Appendix A. Apparent and real gap from intrinsic carrier densities

A.1 Data and model

Table A1 gives the intrinsic density nᵢ of a model semiconductor that stands in for InN between 250 K and 500 K. The values were made for this exercise, as a calculation would yield them, and are rounded to four figures; no result below is a measured property of InN. The gap and the mean carrier mass are to be inferred from rows 1 to 4. The last row is kept as a check.

Table A1. Intrinsic densities.

Row j | T (K) | nᵢ (cm⁻³)
1 | 250 | 4.430 × 10¹¹
2 | 325 | 3.066 × 10¹³
3 | 425 | 9.744 × 10¹⁴
4 | 500 | 5.626 × 10¹⁵
check | 375 | 2.136 × 10¹⁴

The model has one parabolic conduction band and one effective parabolic valence band, with density-of-states masses mₑ and mₕ that are independent of temperature. The carriers obey Boltzmann statistics. The gap has the Varshni form

Eg(T) = E₀ − αT²/(T + β),   (A1)

with unknown positive constants E₀, α and β.

Let k be Boltzmann's constant, m₀ the free-electron mass and N₀ = 2[m₀kT/(2πħ²)]^(3/2). The effective densities of states are Nc = N₀(mₑ/m₀)^(3/2) and Nv = N₀(mₕ/m₀)^(3/2), and nᵢ = √(NcNv) exp[−Eg/(2kT)]. The masses thus enter through a fourth unknown, μ = √(mₑmₕ)/m₀. With x = 1/(2kT),

y ≡ ln(nᵢ/N₀) = (3/2) ln μ − xEg.   (A2)

A.2 What the Arrhenius slope measures

The quantity y differs from ln(nᵢ/T^(3/2)) by a constant, so both have the same slope against x. Since x dT/dx = −T, differentiation of (A2) gives

dy/dx = −(Eg − T dEg/dT) ≡ −Ea,   (A3)

which defines the apparent gap Ea. For the gap (A1), dEg/dT = −αT(T + 2β)/(T + β)², and therefore

Ea(T) = E₀ + αβT²/(T + β)².   (A4)

Its derivative, 2αβ²T/(T + β)³, is positive. The apparent gap rises from E₀ towards E∞ = E₀ + αβ while the real gap falls from E₀.

By (A3), the chord between rows j and l,

Ēⱼₗ = (yₗ − yⱼ)/(xⱼ − xₗ),   (A5)

is the mean of Ea over that interval of x. The data give Ē₁₂ = 717.6 meV, Ē₂₃ = 727.6 meV and Ē₃₄ = 737.1 meV. These values increase with temperature, and by (A1) and (A4) each exceeds the real gap at every temperature.

Replacing Eg by Eg + λT and μ by μ exp[λ/(3k)], with any constant λ, leaves both y and Ea unchanged. The separation of the gap from the mass therefore rests on the premise (A1), whose expansion about T = 0 has no linear term.

A.3 Inversion

Each datum yields an energy G = −2kTy = Eg − 3kT ln μ. With w = T + β, the identity T²/w = T − β + β²/w turns this into

G = E∞ − sT − B/w,   (A6)

where s = α + 3k ln μ and B = αβ². The product wG is thus a quadratic polynomial in T.

Define the weights cⱼ = 1/∏(Tⱼ − Tₗ), the product running over the three rows l ≠ j. Sums over j run from 1 to 4. The sum Σcⱼf(Tⱼ) is the third divided difference of a function f. It vanishes for a quadratic and equals −1/(w₁w₂w₃w₄) for f = 1/w. Applied to wG it gives

Σcⱼ(Tⱼ + β)Gⱼ = 0,  so that  β = −(ΣcⱼTⱼGⱼ)/S,  with S = ΣcⱼGⱼ.   (A7)

Applied to G itself it gives

B = S w₁w₂w₃w₄.   (A8)

By (A6) the points Gⱼ + B/wⱼ then lie on the straight line E∞ − sT, and any two of them fix E∞ and s. The remaining parameters are

α = B/β²,  E₀ = E∞ − αβ,  ln μ = (s − α)/(3k).   (A9)

The solution is unique, with positive α and β, provided that S and the β of (A7) are positive.

Rows 1 to 4 give Gⱼ = 0.757414, 0.769348, 0.782192 and 0.790143 eV, and S = 1.88 × 10⁻¹⁰ eV/K³. The resulting parameters are listed in Table A2. At 375 K they predict nᵢ = 2.1355 × 10¹⁴ cm⁻³, within one unit of the last figure of the check value.

A.4 Propagation of errors

Let εⱼ = δyⱼ be the relative error of the density in row j, and take the temperatures as free of error. The εⱼ are treated as independent, with zero mean and a common standard deviation σ, and are carried to first order. We assume σ = 0.01 %. In each of the four rows this exceeds u/(√12 nᵢ), the relative standard deviation of a uniformly distributed error from rounding to a step u.

From (A5), a chord has the standard error √2 σ/|xⱼ − xₗ|. This amounts to 0.026, 0.034 and 0.069 meV for the three chords above.

For β, insert δGⱼ = −2kTⱼεⱼ into the variation of (A7), S δβ + ΣcⱼwⱼδGⱼ = 0. Then

δβ = (2k/S) ΣcⱼwⱼTⱼεⱼ,  σ(β) = (2kσ/S) √[Σ(cⱼwⱼTⱼ)²].   (A10)

The relative error of β is 780 times that of the densities.

For the whole set p = (ln μ, E₀, α, β), variation of (A2) gives ε = J δp, where row j of the matrix J is

(3/2,  −xⱼ,  xⱼTⱼ²/wⱼ,  −αxⱼTⱼ²/wⱼ²).

The covariance matrix of the parameters, and the variance of any function f(p) whose gradient is the row vector g, are

C = σ²J⁻¹(J⁻¹)ᵀ,  σ(f)² = gCgᵀ.   (A11)

The gradient is (0, 1, −T²/w, αT²/w²) for Eg, (0, 1, βT²/w², αT²(T − β)/w³) for Ea, and (0, 1, β, α) for E∞.

Table A2. Inferred parameters of the model, with standard errors.

E₀ | 689.3 ± 1.2 meV
α | 0.416 ± 0.011 meV/K
β | 431 ± 34 K
μ | 0.193 ± 0.012
E∞ | 868 ± 10 meV

Table A3. Real and apparent gap of the model, with standard errors.

T (K) | Eg (meV) | Ea (meV)
250 | 651.1 ± 4.2 | 713.50 ± 0.08
375 | 616.7 ± 6.2 | 728.15 ± 0.04
500 | 577.6 ± 8.3 | 741.04 ± 0.13

At 375 K the apparent gap exceeds the real gap by 111 meV, and the error of the real gap is 160 times that of the apparent one. The larger error comes from the mass: δEg = δG + 3kT δ(ln μ), and the second term by itself has a standard deviation of 6.2 meV.

Table A1 was made from (A1) and (A2) with the assumed values E₀ = 0.69 eV, α = 0.41 meV/K, β = 450 K and μ = 0.2. Each is recovered within one standard error.

The gap energies Eg and Ea, from (A1) and (A4) with the inferred parameters of Table A2, are plotted against temperature and are extrapolations outside the marked range of the data, 250 K to 500 K. Both start from E₀ = 689.3 meV, but the apparent gap rises while the real gap falls. The chords Ē₁₂, Ē₂₃ and Ē₃₄, each placed at the temperature of the midpoint of its interval in x, follow the apparent gap and lie well above the real one.

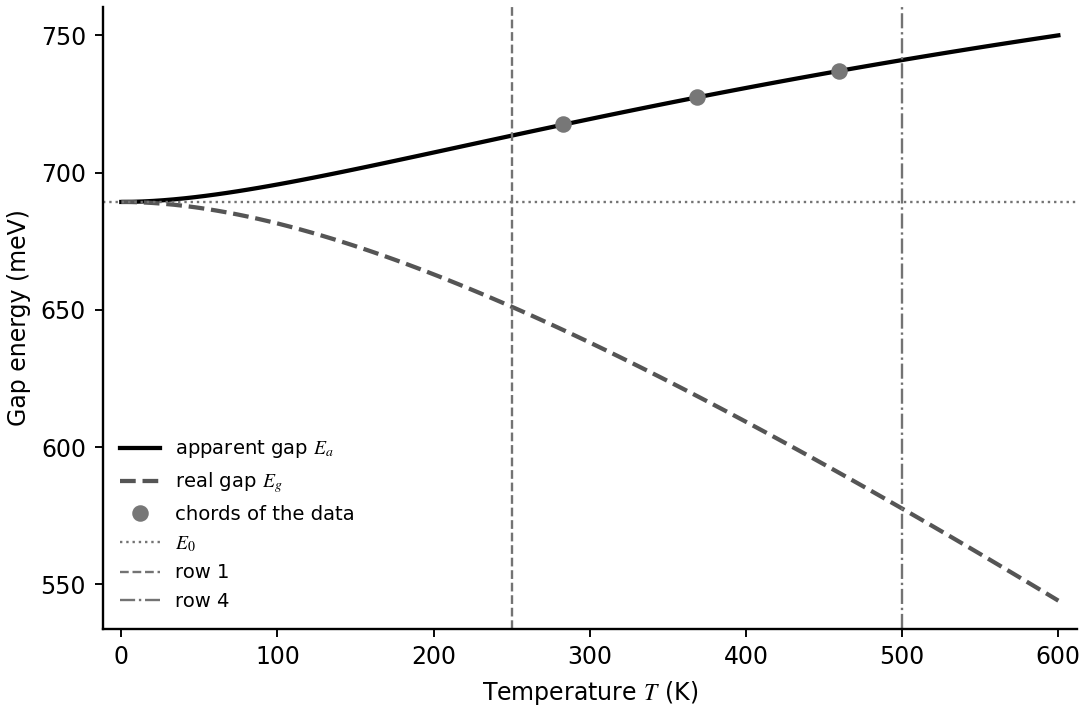

A.5 Systematic and larger errors

The first relation in (A10) also carries systematic errors. With Fermi–Dirac statistics the electron density is n = Nc(z − z²/2^(3/2) + …), where z = exp[(EF − Ec)/(kT)], EF is the Fermi level and Ec the conduction-band edge. The hole density has the corresponding series. To first order their product is nᵢ²[1 − nᵢ(1/Nc + 1/Nv)/2^(3/2)], with nᵢ the Boltzmann value. Equal electron and hole densities are therefore shifted by the relative amount

ε = −nᵢ(1/Nc + 1/Nv)/2^(5/2).   (A12)

For an assumed mₑ = 0.07 m₀, with mₕ = μ²m₀²/mₑ, this is −0.10 % in row 4. Data containing these shifts, if analysed with (A2), would change β by -79 K to first order, which is larger in magnitude than its standard error.

Finally, let the random error be an assumed σ = 1 %. The chord over the whole range, Ē₁₄ = 724.7 meV, is then still fixed to ±1.2 meV. The standard error of S, however, is 2kσ√[Σ(cⱼTⱼ)²], or 4.0 times S itself. The denominator in (A7) is compatible with zero, and the data no longer determine β.

An independent value of μ gives the real gap without the premise (A1), through Eg = G + 3kT ln μ. Its standard error is

σ(Eg) = kT √[4σ² + 9σ(ln μ)²].   (A13)

With σ = 1 % and an assumed σ(ln μ) = 0.1, the real gap at 375 K follows from the density at that temperature to ±9.7 meV.